# Contact size in the two-sheet tunnelling formula

A tunnel junction for a read head is modelled here as two conducting sheets separated by a barrier. Four probes on the top sheet measure a resistance, from which the barrier's resistance-area product is inferred. The formula for that resistance treats each contact as a point. We derive the formula, mark the two steps that use this assumption, and then give the contacts a radius. At each **Predict** prompt, write down an answer before reading on.

## 1. Premises

- The top and bottom sheets are infinite, uniform and isotropic, with sheet resistances $R_t$ and $R_b$. Each has a single potential at each position in the plane, $\phi_t$ or $\phi_b$, with no drop across its own thickness.
- The barrier is uniform and ohmic, with resistance-area product $R_A$. The current per unit area from top to bottom is $(\phi_t-\phi_b)/R_A$.
- All currents are steady. The probes feed a current per unit area $j$ into the top sheet, counted positive inward.
- Probes 1 to 4 are centred on a line at $0$, $s$, $2s$ and $3s$. A current $I$ enters at probe 1 and leaves at probe 4. Probes 2 and 3 draw no net current, and the difference of their potentials is $V=U_2-U_3$.

We use the abbreviations

$$R_\parallel=\frac{R_tR_b}{R_t+R_b},\qquad \eta=\frac{R_t}{R_b},\qquad L=\sqrt{\frac{R_A}{R_t+R_b}}.$$

The symbols $K_0$, $I_0$ and $I_1$ denote modified Bessel functions.

## 2. Separating the two sheets

The current per unit width in a sheet is minus the potential gradient divided by the sheet resistance. Charge conservation in each sheet then gives

$$\nabla^2\phi_t=R_t\left(\frac{\phi_t-\phi_b}{R_A}-j\right),\qquad \nabla^2\phi_b=-R_b\,\frac{\phi_t-\phi_b}{R_A}.$$

> **Predict.** Which weighted mean of the two potentials obeys an equation that does not contain the barrier?

The tunnelling terms cancel if the first equation is multiplied by $R_b$, the second by $R_t$, and the two are added. We therefore define a mean potential $w$, together with the voltage $u$ across the barrier:

$$w=\frac{R_b\phi_t+R_t\phi_b}{R_t+R_b},\qquad u=\phi_t-\phi_b.$$

They obey separate equations,

$$\nabla^2w=-R_\parallel\,j,\qquad \nabla^2u-\frac{u}{L^2}=-R_t\,j, \tag{1}$$

and the top potential is recovered as

$$\phi_t=w+\frac{R_t}{R_t+R_b}\,u.$$

Nothing has yet been assumed about the shape of the contacts.

## 3. Where the point contact enters

**First use: the source is a point.** Let $j$ be $I$ times a two-dimensional delta function, and let $d$ be the distance from it. The circularly symmetric solutions of (1), with $u$ vanishing far away, are

$$w=-\frac{R_\parallel I}{2\pi}\ln\frac{d}{d_0},\qquad u=\frac{R_tI}{2\pi}K_0(d/L).$$

Here $d_0$ is an arbitrary length that cancels from potential differences. Near the origin $K_0(x)$ behaves as $-\ln x$ plus a constant, so both solutions have the source strength that (1) requires. Since $R_t^2/(R_t+R_b)=\eta R_\parallel$, the top potential per unit current is

$$G(d)=\frac{R_\parallel}{2\pi}\left[-\ln\frac{d}{d_0}+\eta K_0(d/L)\right]. \tag{2}$$

**Second use: the voltage is read at a point.** Probe 2 lies at distance $s$ from the source and $2s$ from the sink, so $U_2=I[G(s)-G(2s)]$. For probe 3 the distances are exchanged, so $U_3=-U_2$. The point-contact result is

$$\left(\frac VI\right)_{\rm point}=\frac{R_\parallel}{\pi}\left[\ln2+\eta D\right],\qquad D=K_0(s/L)-K_0(2s/L). \tag{3}$$

> **Predict.** What does (3) become when the pitch is much smaller than $L$, and when it is much larger?

For $s\ll L$, $D$ tends to $\ln2$. Because $R_\parallel(1+\eta)=R_t$, the reading tends to $R_t\ln2/\pi$, that of the top sheet alone. For $s\gg L$, $D$ tends to zero and the reading tends to $R_\parallel\ln2/\pi$, that of the two sheets in parallel. All dependence on $R_A$ sits in $\eta D$, which we call the barrier term.

## 4. Giving the contacts a radius

Let each contact be a disc of radius $a$, with $s>2a$ so that the discs do not overlap. We also need a rule for how current crosses a disc. Take each probe tip to be an equipotential at $U$, joined to the top sheet through a uniform contact resistance-area product $R_C$. Within the disc, $j=(U-\phi_t)/R_C$.

Let $\bar\phi_t$ be the area average of $\phi_t$ over the disc and $I_c$ the net current of that probe. Integrating over the disc gives

$$U=\bar\phi_t+\frac{R_CI_c}{\pi a^2},\qquad j=\frac{I_c}{\pi a^2}+\frac{\bar\phi_t-\phi_t}{R_C}.$$

Our contact premise is the limit of large $R_C$ at fixed probe currents, in which the last term vanishes. A current probe then injects uniformly over its disc. A voltage probe, with $I_c=0$, reads $\bar\phi_t$ and leaves the sheet undisturbed. Each of the two point evaluations in Section 3 becomes an average over a disc.

> **Predict.** There are now two ratios that could control the correction, $a/s$ and $a/L$. Which one appears in the factor produced by averaging? Are both terms of (2) affected?

Consider a function $f$ that obeys $\nabla^2f=f/L^2$ throughout a disc. Let $m(t)$ be its mean on the circle of radius $t$ about the disc's centre. Averaging the equation over angle removes the angular derivative and leaves

$$m''+\frac{m'}{t}=\frac{m}{L^2}.$$

The solution that is regular at the centre is $m(t)=f_c\,I_0(t/L)$, where $f_c$ is the central value of $f$. The area average follows from the identity $\int_0^y xI_0(x)\,dx=yI_1(y)$:

$$\bar f=\frac{2}{a^2}\int_0^a m(t)\,t\,dt=F f_c,\qquad F=\frac{2I_1(a/L)}{a/L}. \tag{4}$$

For a function that obeys Laplace's equation, the right side of the equation for $m$ is zero. Its regular solution is a constant, so the average equals the central value.

Away from its singular point, the logarithm in (2) obeys Laplace's equation, and $K_0(d/L)$ obeys $\nabla^2f=f/L^2$. Averaging therefore leaves the logarithm unchanged and multiplies the Bessel function by $F$. This factor depends on $a/L$ and does not contain the pitch.

## 5. The corrected formula

> **Predict.** How many factors of $F$ appear in the reading, and does the reading rise or fall?

First fix an observation point outside the source disc and average (2) over the source positions. The singular point lies outside the region of averaging, so (4) applies and $K_0$ becomes $FK_0$, with distance now measured from the centre of the source. Next average this potential over the voltage disc. The discs do not overlap, so (4) applies again and supplies a second factor. All four source-to-probe pairs acquire the same $F^2$:

$$\boxed{\frac VI=\frac{R_\parallel}{\pi}\left[\ln2+\eta F^2D\right]} \tag{5}$$

Under the stated premises, (5) holds for any $a/L$ provided that $s>2a$.

To extract the first correction, put $y=a/L$ and use the series $F=1+y^2/8+y^4/192+\dots$. Squaring gives

$$\varepsilon\equiv F^2-1=\frac{a^2}{4L^2}+\frac{5a^4}{192L^4}+\dots \tag{6}$$

Subtract (3) from (5), keep the first term of (6), and use $\eta R_\parallel/L^2=R_t^2/R_A$. For $a\ll L$ the change in the reading is

$$\Delta\!\left(\frac VI\right)\simeq\frac{R_t^2a^2}{4\pi R_A}\,D. \tag{7}$$

Since $K_0$ is a decreasing function, $D$ is positive and the reading rises. The correction is quadratic in the radius, with no linear term.

Relative to the point-contact reading, the change given by (5) is $\varepsilon S$, where

$$S=\frac{\eta D}{\ln2+\eta D}$$

is the share of the barrier term in (3). Because $S$ lies between 0 and 1, the relative change is smaller than $\varepsilon$ at every pitch.

## 6. What a point-contact fit returns

Suppose that noise-free readings obey (5) over the range of pitches $s>2a$, with the same radius $a$ throughout. They are fitted with (3), with $R_t$, $R_b$ and $R_A$ all free. Primes will now mark fitted values.

> **Predict.** Will the finite radius show up as a misfit between the curve and the readings?

It will not. Equation (5) has the same dependence on $s$ as (3), and the two coincide when

$$R_\parallel'=R_\parallel,\qquad L'=L,\qquad \eta'=F^2\eta.$$

This solution is unique. The limit of the reading at large pitch fixes $R_\parallel'$, the exponential rate of approach to that limit fixes $L'$, and the amplitude of the approach fixes $\eta'$. The fit has zero residual and returns shifted parameters.

To find the shifts, invert the definitions of Section 1:

$$R_t=R_\parallel(1+\eta),\qquad R_b=R_\parallel\frac{1+\eta}{\eta},\qquad R_A=L^2R_\parallel\frac{(1+\eta)^2}{\eta}.$$

Replacing $\eta$ by $F^2\eta$ gives

$$\frac{R_t'}{R_t}=\frac{1+\eta F^2}{1+\eta},\qquad \frac{R_b'}{R_b}=\frac{1+\eta F^2}{F^2(1+\eta)},\qquad \frac{R_A'}{R_A}=\frac{(1+\eta F^2)^2}{F^2(1+\eta)^2}. \tag{8}$$

Since $F>1$, the fitted top sheet resistance is too high and the fitted bottom sheet resistance is too low.

> **Predict.** Expand the last ratio to first order in $\varepsilon$. How does the absolute error $R_A'-R_A$ depend on $R_A$?

The squared bracket contributes $2\varepsilon\eta/(1+\eta)$ and the factor $1/F^2$ contributes $-\varepsilon$. Their sum is

$$\frac{R_A'-R_A}{R_A}\simeq\varepsilon\,\frac{\eta-1}{\eta+1}=\varepsilon\,\frac{R_t-R_b}{R_t+R_b}.$$

Now insert $\varepsilon\simeq a^2(R_t+R_b)/(4R_A)$ from (6). Both $R_A$ and the sum of the sheet resistances cancel:

$$\boxed{R_A'-R_A\simeq\delta=\frac{a^2}{4}\,(R_t-R_b)} \tag{9}$$

To first order in $a^2/L^2$, the error is an additive offset that is independent of the barrier. For given sheets and contacts, the relative error therefore grows as $1/R_A$ when the barrier resistance is lowered, as long as $a\ll L$.

The offset has the sign of $R_t-R_b$. For equal sheets it vanishes, and (8) reduces to $R_A'/R_A=1+\varepsilon^2/[4(1+\varepsilon)]$, which differs from 1 at fourth order in the radius.

## 7. Size of the correction in a low-RA junction

Take a model read-head stack with the assumed values $R_t$ = 2 Ω, $R_b$ = 0.5 Ω and $R_A$ = 0.5 Ω µm², probed through contacts of assumed radius $a$ = 100 nm. All the numbers below are results for this model.

These values give $\eta$ = 4.0, $L$ = 0.447 µm and $a/L$ = 0.224. The first term of (6) raises the barrier term by 1.25%, and the full factor $F^2$ raises it by 1.26%. The first term thus reproduces $\varepsilon$ to better than one part in a hundred.

> **Predict.** The factor $F^2$ is the same at every pitch. Is the percentage change in the reading also the same?

It is not, because the share $S$ falls as the pitch grows beyond $L$. Equations (3) and (5) give:

| Pitch (µm) | Point contacts (mΩ) | Disc contacts (mΩ) | Share $S$ (%) | Change $\varepsilon S$ (%) |
|---|---|---|---|---|
| 1 | 128.420 | 128.925 | 31.3 | 0.393 |
| 1.5 | 99.742 | 99.886 | 11.5 | 0.145 |
| 2 | 91.588 | 91.630 | 3.64 | 0.0457 |
| 3 | 88.550 | 88.553 | 0.334 | 0.00419 |

Widening the pitch reduces the correction and the barrier term in the same proportion, so it does not remove the error in the fitted parameters. By (8), the fit returns $R_t'$ = 2.020 Ω, $R_b'$ = 0.4988 Ω and $R_A'$ = 0.5038 Ω µm². The error in $R_A$ is 0.755%, larger than the relative change in any of the four tabulated readings.

The first-order offset (9) is $\delta$ = 0.00375 Ω µm². With the same sheets and contacts, and three further assumed barriers, it compares with (8) as follows:

| $R_A$ (Ω µm²) | $a/L$ | Error in $R_A$ from (9) (%) | Error in $R_A$ from (8) (%) |
|---|---|---|---|
| 0.25 | 0.316 | 1.50 | 1.52 |
| 0.5 | 0.224 | 0.750 | 0.755 |
| 1 | 0.158 | 0.375 | 0.376 |
| 5 | 0.0707 | 0.0750 | 0.0750 |

> **Predict.** The junction has a parallel magnetic state with product $R_A$ and an antiparallel state with product $(1+M)R_A$, on the same sheets. If each state is fitted separately as in Section 6, does the offset cancel from the magnetoresistance ratio $M$?

The offset cancels from the difference of the two products but stays in the denominator. To first order,

$$M'\simeq\frac{MR_A}{R_A+\delta}\simeq M\left(1-\frac{\delta}{R_A}\right).$$

For $R_A$ = 0.5 Ω µm² and an assumed $M$ = 100%, applying (8) to both states gives $M'$ = 99.25%.

> **Predict.** How small must the contacts be to keep the relative error in $R_A$ below a tolerance $\tau$?

For unequal sheets, the condition $|\delta|<\tau R_A$ and (9) give, to first order,

$$a<2\sqrt{\frac{\tau R_A}{|R_t-R_b|}}.$$

For the model stack with $R_A$ = 0.5 Ω µm² and a tolerance of 0.5%, the radius must be below 82 nm. Lowering $R_A$ by a factor of four on the same sheets halves this limit.

The relative error in the fitted $R_A$ is plotted against the true $R_A$ for contact radii of 100 nm and 50 nm, with $R_t$ = 2 Ω and $R_b$ = 0.5 Ω held fixed. The full result (8) follows the $1/R_A$ line of the offset (9) and rises above it only at the lowest $R_A$, where $a$ becomes comparable to $L$. The error exceeds the 0.5% tolerance below about 0.75 Ω µm² for the larger contacts, but only below about 0.19 Ω µm² for the smaller ones.

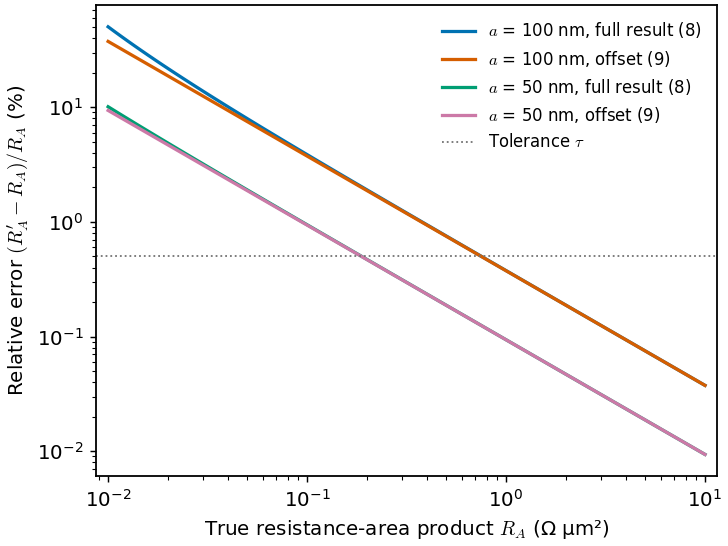

